Appendix: Pessimism of all-parameter worst-case corners

Conventions. A performance y depends linearly on n parameters x_i,

y = y₀ + Σ g_i (x_i − μ_i),

where μ_i is the mean of x_i and g_i a constant slope. The parameters are statistically independent with finite standard deviations σ_i > 0. The contribution of parameter i is s_i = g_i σ_i, and at least one s_i differs from zero. Sums run over i = 1 … n. A larger y is worse, and k > 0 is the number of sigmas by which a corner displaces each parameter. The standard deviation of y is σ_y. Gaussian distributions are assumed from Problem 4 onward; Problems 1 to 3 do not need them.

Problem 1. Spread of the performance

Express σ_y through the contributions s_i.

Solution. Write δ_i = x_i − μ_i. Each δ_i has mean zero, so the mean of y is y₀. The variance is the mean of the squared deviation,

σ_y² = ⟨(Σ g_i δ_i)²⟩ = Σ g_i² ⟨δ_i²⟩ + 2 Σ_{i<j} g_i g_j ⟨δ_i δ_j⟩.

Independence gives ⟨δ_i δ_j⟩ = ⟨δ_i⟩⟨δ_j⟩ = 0 for i ≠ j, and ⟨δ_i²⟩ = σ_i². Hence

σ_y = √(Σ s_i²).

The contributions add in squares, whatever the signs of the slopes.

Problem 2. Position of the worst-case corner

Every parameter may move by at most k of its own sigmas. Find the largest y in this box and express its distance from y₀ in units of σ_y.

Solution. Inside the box |δ_i| ≤ kσ_i, so each term obeys

g_i δ_i ≤ |g_i| kσ_i = k|s_i|.

Equality holds for δ_i = +kσ_i if g_i > 0 and for δ_i = −kσ_i if g_i < 0. A parameter with g_i = 0 may take either sign. These choices can be made for all parameters at once, so the maximum lies at a corner of the box:

y_corner − y₀ = k Σ|s_i|.

Division by the result of Problem 1 gives

z = (y_corner − y₀)/σ_y = kκ,  κ = Σ|s_i| / √(Σ s_i²).

The factor κ is the pessimism of the corner. It depends on the relative sizes of the contributions and not on k.

Problem 3. Bounds on the pessimism

Show that 1 ≤ κ ≤ √n, and find when each bound is reached.

Solution. For the lower bound, expand the square of the sum:

(Σ|s_i|)² = Σ s_i² + 2 Σ_{i<j} |s_i||s_j| ≥ Σ s_i².

Equality requires every product |s_i||s_j| with i ≠ j to vanish, which means that a single contribution differs from zero.

For the upper bound, sum the squared differences over all pairs. Each s_i² occurs in n − 1 pairs, so

Σ_{i<j} (|s_i| − |s_j|)² = (n − 1) Σ s_i² − 2 Σ_{i<j} |s_i||s_j| = n Σ s_i² − (Σ|s_i|)².

The left side is not negative, so (Σ|s_i|)² ≤ n Σ s_i². Equality requires all |s_i| to be equal. Together,

k ≤ z ≤ k√n.

Two contributions with the ratio r = |s₂|/|s₁| show how κ leaves its lower bound. Here

κ = (1 + r)/√(1 + r²),

and κ − 1 equals r to first order in r. The second parameter lengthens the corner displacement in proportion to r, while it raises σ_y by the factor √(1 + r²), which has no term linear in r. For r = 1/4 the factor √(1 + r²) is 1.031, and κ is 1.213.

The corner displacement rises faster with r than σ_y does, over the whole range from r = 0 to r = 1. Both are plotted relative to their values at r = 0, with s₁ and k held fixed, together with their ratio κ. The pessimism climbs most steeply at small r and levels off towards its upper bound √2, which it reaches at r = 1.

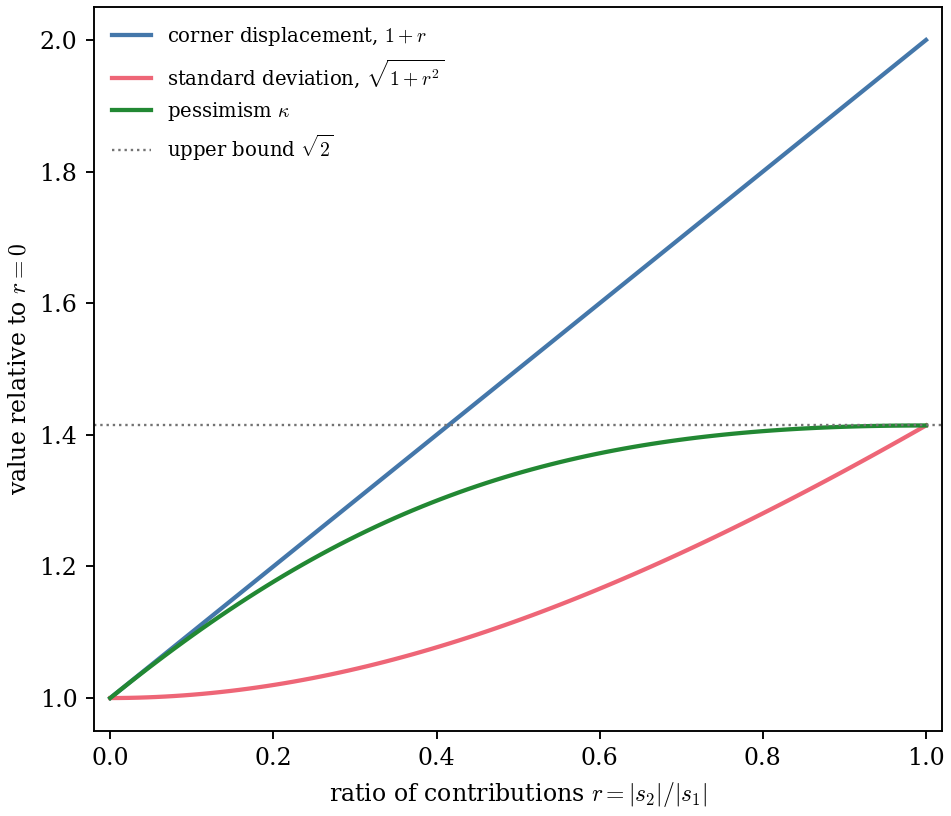

Problem 4. A corner that sits at k sigma

Let the parameters be Gaussian. Find (a) the common displacement k′, in parameter sigmas, that puts y at y₀ + kσ_y, and (b) the most probable parameter set with this y.

Solution. (a) By Problem 2, a common adverse displacement of k′ sigmas gives y − y₀ = k′κσ_y. Setting this equal to kσ_y yields

k′ = k/κ.

(b) Measure each displacement in its adverse direction and in its own sigmas: u_i = δ_i/σ_i for g_i ≥ 0 and u_i = −δ_i/σ_i for g_i < 0. Then

y − y₀ = Σ |s_i| u_i,

and the u_i are independent standard Gaussian variables. Their joint density is proportional to exp(−Σ u_i²/2), so the most probable set is the one with the smallest Σ u_i². The Cauchy–Schwarz inequality gives

kσ_y = Σ |s_i| u_i ≤ σ_y √(Σ u_i²),

hence √(Σ u_i²) ≥ k. Equality holds when u_i is proportional to |s_i|, and the condition on y fixes the factor:

u_i = k|s_i|/σ_y.

Each parameter moves in proportion to its contribution. The common displacement in (a) reaches the same y at the distance k′√n = k√n/κ, which by Problem 3 is at least k.

Problem 5. Failure probability behind a corner limit

The upper limit of y is placed at y_corner. Find the probability that y exceeds it for Gaussian parameters, and compare it with the probability that all parameters exceed their own k-sigma values in the adverse direction.

Solution. A sum of independent Gaussian variables is Gaussian, so (y − y₀)/σ_y is a standard Gaussian variable. With the upper-tail probability

Q(z) = ½ erfc(z/√2),

the probability of failure is Q(z) = Q(kκ). Since κ ≥ 1 and Q decreases with its argument, Q(kκ) ≤ Q(k).

The event that all u_i exceed k has the probability Q(k)ⁿ by independence. Whenever it occurs, Σ|s_i|u_i > kΣ|s_i|, so y exceeds the limit. The event is thus part of the failure event, and

Q(k)ⁿ ≤ Q(kκ) ≤ Q(k).

The product Q(k)ⁿ is therefore a lower bound on the failure probability. It leaves out the failures in which a large displacement of one parameter makes up for a smaller one of another.

For k = 3 and n equal contributions, κ = √n gives:

n = 1: z = 3, Q(z) = 0.00135
n = 2: z = 4.24, Q(z) = 1.10 × 10⁻⁵
n = 4: z = 6, Q(z) = 9.87 × 10⁻¹⁰

Problem 6. Contributions to the RC delay of a metal line

A copper line of length L, width w and height h has a constant resistivity ρ. Grounded plates lie above and below it, each behind a dielectric of thickness d. Its two grounded neighbours have the same width and height, and the centre-to-centre pitch p is fixed. All gaps are filled with a dielectric of permittivity ε. The capacitance is modelled as the sum of four parallel-plate terms. Find the first-order contributions of w, h and d to the relative change of τ = RC.

Solution. The gap to each neighbour is p − w. Resistance and capacitance are

R = ρL/(wh),  C = 2εL [w/d + h/(p − w)].

Their product is

τ = 2ρεL² [1/(hd) + 1/(w(p − w))].

Let a be the share of the upper and lower plates in C, and b = 1 − a the share of the neighbours:

a = (w/d) / [w/d + h/(p − w)].

The logarithmic slopes follow by differentiation.

Width: ∂ln R/∂ln w = −1, ∂ln C/∂ln w = a + b w/(p − w).
Height: ∂ln R/∂ln h = −1, ∂ln C/∂ln h = b.
Dielectric thickness: ∂ln R/∂ln d = 0, ∂ln C/∂ln d = −a.

Adding the slopes of R and C, and using a + b = 1, gives the slopes of ln τ. To first order, the change of ln τ is the relative change of τ, so the contributions are

s_w = −b [(p − 2w)/(p − w)] σ_w/w,
s_h = −a σ_h/h,
s_d = −a σ_d/d.

All slopes are evaluated at the mean dimensions. The prefactor 2ρεL² has cancelled, so the contributions do not depend on the value of the resistivity.

For w < p/2 all three contributions are negative. The adverse corner then has a narrow line, a low line and a thin dielectric. At w = p/2 the width contribution vanishes, because the loss in resistance and the gain in capacitance cancel to first order.

Problem 7. Pessimism of the delay corner

The model line has the assumed mean dimensions w = 30 nm, h = 60 nm, d = 50 nm and the assumed pitch p = 80 nm. The assumed standard deviations are σ_w = 1 nm, σ_h = 1.5 nm and σ_d = 2 nm, and the three dimensions are independent and Gaussian. Evaluate the corner with k = 3.

Solution. The plate share is a = 0.333, and the contributions to τ/τ₀, where τ₀ is the delay at the mean dimensions, are

s_w = −0.889 %,
s_h = −0.833 %,
s_d = −1.33 %.

Their absolute values add to 3.06 %, while the root of the sum of squares is σ_y = 1.81 %. The pessimism is

κ = 1.69,

and the corner lies at

z = kκ = 5.08

standard deviations of the linearised delay. This is between the bounds k = 3 and k√3 = 5.20 of Problem 3.

A delay limit at the corner allows for an increase of 9.17 %. A limit at k standard deviations of the delay allows for 5.42 %. The corresponding failure probabilities are Q(z) = 1.94 × 10⁻⁷ and Q(k) = 0.00135. The product Q(k)³ = 2.46 × 10⁻⁹ is smaller than both, in line with Problem 5.

By Problem 4, a common displacement of k′ = 1.77 parameter sigmas puts the linearised delay at its k-sigma value. The most probable set with that delay has the shifts

width: −1.48 nm,
height: −2.08 nm,
dielectric thickness: −4.43 nm.

The full expression for τ from Problem 6 can be evaluated at the same two points. It gives an increase of 10.8 % at the all-adverse corner and of 5.99 % at the most probable set. Both values are larger than their linear counterparts, and the corner again demands the larger margin. The value of z and the two failure probabilities belong to the linearised delay.

Problem 8. Separate corners for R and C

A delay limit is formed from the worst R and the worst C, each found in its own corner with k = 3. Find its distance from the mean delay for the line of Problem 7, to first order in ln τ, and explain its relation to the bound k√3.

Solution. R is largest for a narrow, low line. C is largest for a wide, high line with a thin dielectric. To first order, the two increases add to

Δ = k { [1 + a + b w/(p − w)] σ_w/w + (1 + b) σ_h/h + a σ_d/d }.

In Problem 7 the opposite slopes of R and C partly cancel for the width and for the height. Here their absolute values are added. Since |r + c| < |r| + |c| for numbers r and c of opposite sign, Δ exceeds the margin k(|s_w| + |s_h| + |s_d|) of the consistent corner.

For the model line Δ = 33.8 %, which is 18.7 standard deviations of the linearised delay. This lies above k√3 = 5.20. The bound is not violated, because its derivation gives each parameter one value. The separate corners give the width two values, w − kσ_w in R and w + kσ_w in C, and treat the height in the same way. No line has both values at once.

The bounds k ≤ z ≤ k√n thus hold for a corner in which every independent parameter is displaced once, in the direction set by its total slope.